# Does the free cell stay rhombohedral?

Let $\mathbf u$ be the amplitude of the polar mode in a perovskite cell, with $s=u_x^2+u_y^2+u_z^2$ and $P=u_x^2u_y^2+u_y^2u_z^2+u_z^2u_x^2$. The strains $\eta_1,\eta_2,\eta_3$ are relative changes of the cell edges, and $\eta_4,\eta_5,\eta_6$ are engineering shears. The energy per cell, counted from the undisplaced cubic cell, is

$$\begin{aligned}E={}&ks+as^2+gP+\tfrac12B_{11}(\eta_1^2+\eta_2^2+\eta_3^2)+B_{12}(\eta_1\eta_2+\eta_2\eta_3+\eta_3\eta_1)\\&+\tfrac12B_{44}(\eta_4^2+\eta_5^2+\eta_6^2)+\tfrac12\sum_{i}\eta_i\left[B_{1xx}u_i^2+B_{1yy}(s-u_i^2)\right]\\&+B_{4yz}(\eta_4u_yu_z+\eta_5u_zu_x+\eta_6u_xu_y).\end{aligned}$$

Define $B=B_{11}+2B_{12}$, $C=B_{1xx}+2B_{1yy}$, $n_t=(B_{1xx}-B_{1yy})/2$, $m_r=B_{44}$ and $n_r=B_{4yz}$. There is no external stress.

## A model cell for PbTiO₃

Assumed parameters:

- $k$ = −2 eV/Å², $a$ = 26 eV/Å⁴, $g$ = −25 eV/Å⁴
- $B_{11}$ = 120 eV, $B_{12}$ = 50 eV, $B_{44}$ = 45 eV, $B_{4yz}$ = −10 eV/Å²
- clamped cubic edge 3.95 Å

Tetragonal PbTiO₃ has edges of 3.904 Å and 4.152 Å at 300 K (compiled values, Wikipedia). Let the model relax to these edges when $\mathbf u=(0,0,u_0)$, with an assumed $u_0$ = 0.3 Å. Then $\eta_1=\eta_2$ = −0.0116 and $\eta_3$ = 0.0511. Setting $\partial E/\partial\eta_3=\partial E/\partial\eta_1=0$ gives

$$B_{1xx}=-\frac{2(B_{11}\eta_3+2B_{12}\eta_1)}{u_0^2},\qquad B_{1yy}=-\frac{2[(B_{11}+B_{12})\eta_1+B_{12}\eta_3]}{u_0^2},$$

hence $C$ = −136 eV/Å² and $n_t$ = −48.8 eV/Å².

## An attempt that is wrong

> **Wrong from here to the end of this box.** Split each normal strain into its mean $e$ and a deviation $d_i$, with $\sum_i d_i=0$. The deviations cost $m_t\sum_i d_i^2$, with $m_t=B_{11}-B_{12}$. Eliminating strain gives
>
> $$a'=a-\frac1{24}\left(\frac{C^2}{B}+\frac{4n_t^2}{m_t}\right),\qquad g'=g+\frac12\left(\frac{n_t^2}{m_t}-\frac{n_r^2}{m_r}\right).$$
>
> So $a'$ = 16.8 eV/Å⁴ and $g'$ = −9.08 eV/Å⁴. Since $g'<0$, the free cell is rhombohedral, with ground-state energy −72.5 meV.

**Pause and predict.** Can any allowed state of the model lie below its ground state?

## The symptom

No state can. Yet put $\mathbf u=(0,0,u_0)$ and the tetragonal edges straight into the original energy:

$$\begin{aligned}E={}&ku_0^2+au_0^4+\tfrac12B_{11}(2\eta_1^2+\eta_3^2)+B_{12}(\eta_1^2+2\eta_1\eta_3)\\&+\tfrac12u_0^2(B_{1xx}\eta_3+2B_{1yy}\eta_1).\end{aligned}$$

This is −89.8 meV, below the claimed minimum.

**Pause and predict.** Which line of the box fails? Test the cost of the deviations.

## The faulty line

Because $\sum_i d_i=0$, we have $d_1d_2+d_2d_3+d_3d_1=-\tfrac12\sum_i d_i^2$. The cost is therefore

$$\tfrac12(B_{11}-B_{12})\sum_i d_i^2=m_t\sum_i d_i^2,\qquad m_t=\frac{B_{11}-B_{12}}2.$$

The box doubled $m_t$.

## The mended derivation

Take $B$, $m_t$ and $m_r$ positive, so that each strain has a minimum.

1. **Mean strain.** Minimising $\tfrac32Be^2+\tfrac12Ces$ gives $e=-Cs/(6B)$ and energy $-C^2s^2/(24B)$.
2. **Deviations.** Minimising $m_t\sum_i d_i^2+n_t\sum_i d_iu_i^2$ at $\sum_i d_i=0$ gives $d_i=-n_t(u_i^2-s/3)/(2m_t)$. With $\sum_i u_i^4=s^2-2P$, the energy is
$$-\frac{n_t^2}{4m_t}\left(\frac{2s^2}3-2P\right)=-\frac{n_t^2}{6m_t}s^2+\frac{n_t^2}{2m_t}P.$$
3. **Shears.** They contribute $-n_r^2P/(2m_r)$.

Collecting terms gives $E=ks+a's^2+g'P$, with the box's formulas for $a'$ and $g'$ but the mended $m_t$.

**Pause and predict.** Which direction of $\mathbf u$ wins when $g'>0$?

Write $P=ps^2$. Since $s^2-3P=\tfrac12[(u_x^2-u_y^2)^2+(u_y^2-u_z^2)^2+(u_z^2-u_x^2)^2]\ge0$, $p$ runs from 0 (cube axis) to 1/3 (body diagonal). For $k<0$, $a'>0$ and $a'+g'/3>0$, minimising over $s$ gives $-k^2/[4(a'+pg')]$. Thus

$$E_{\min}=\begin{cases}-\dfrac{k^2}{4a'},&g'>0\ \text{(tetragonal)}\\[2ex]-\dfrac{k^2}{4a'+4g'/3},&g'<0\ \text{(rhombohedral)}.\end{cases}$$

## The size of the error

| Model cell | Wrong $m_t$ | Mended $m_t$ |
|---|---|---|
| $a'$ (eV/Å⁴) | 16.8 | 11.1 |
| $g'$ (eV/Å⁴) | −9.08 | 7.95 |
| tetragonal minimum (meV) | −59.5 | −89.8 |
| rhombohedral minimum (meV) | −72.5 | −72.5 |

The rhombohedral entries agree because $m_t$ cancels from $a'+g'/3$: equal $u_i^2$ produce no deviations. Of the two tabulated minima, the slip raises only the tetragonal one. It shifts $g'$ by $-n_t^2/(4m_t)$ (mended $m_t$) and misses the ground-state energy by 17.3 meV per cell.

With strain clamped to zero, $g<0$ makes the model rhombohedral. Free strain turns the sign, and the model becomes tetragonal.

The energy per cell, minimised over $s$ at fixed $p$, is plotted against $p$ for the model cell, with $k$ = −2 eV/Å², $a$ = 26 eV/Å⁴ and $g$ = −25 eV/Å⁴ held fixed. With the mended $m_t$ the free cell is lowest at the cube axis, $p=0$, whereas the clamped cell and the free cell with the wrong $m_t$ are lowest at the body diagonal, $p=1/3$. The two free-cell curves meet at the body diagonal and are furthest apart at the cube axis.

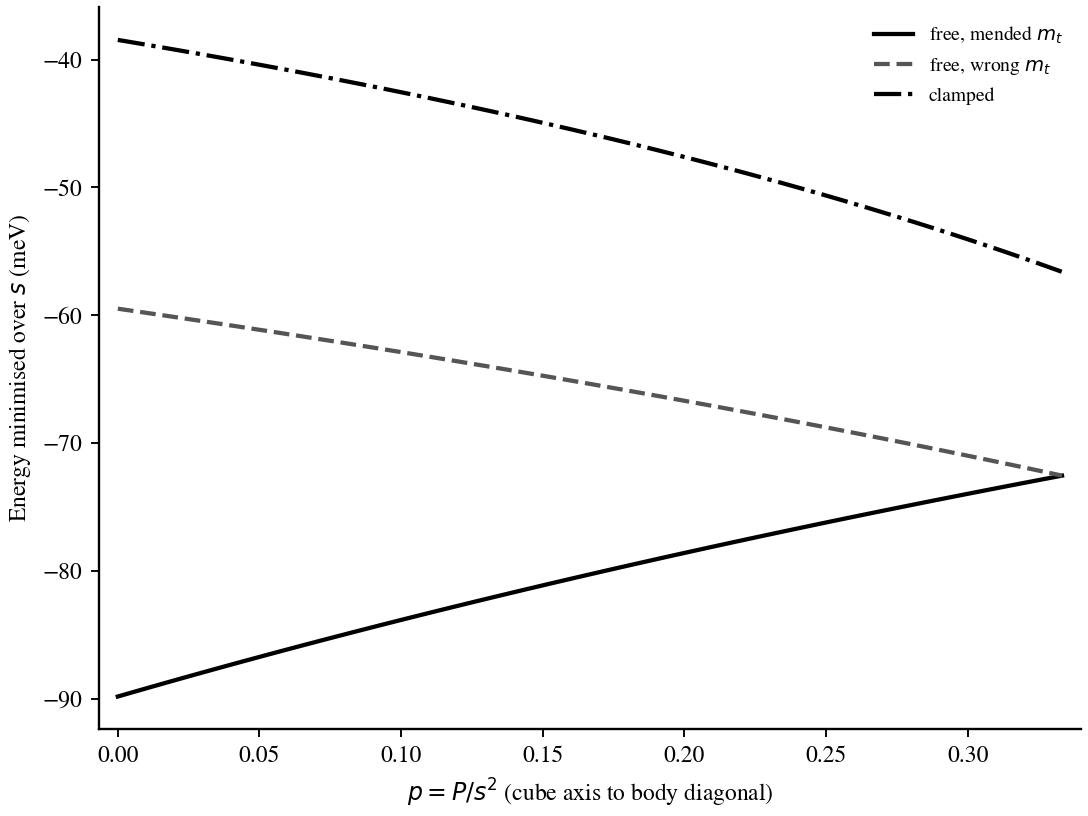

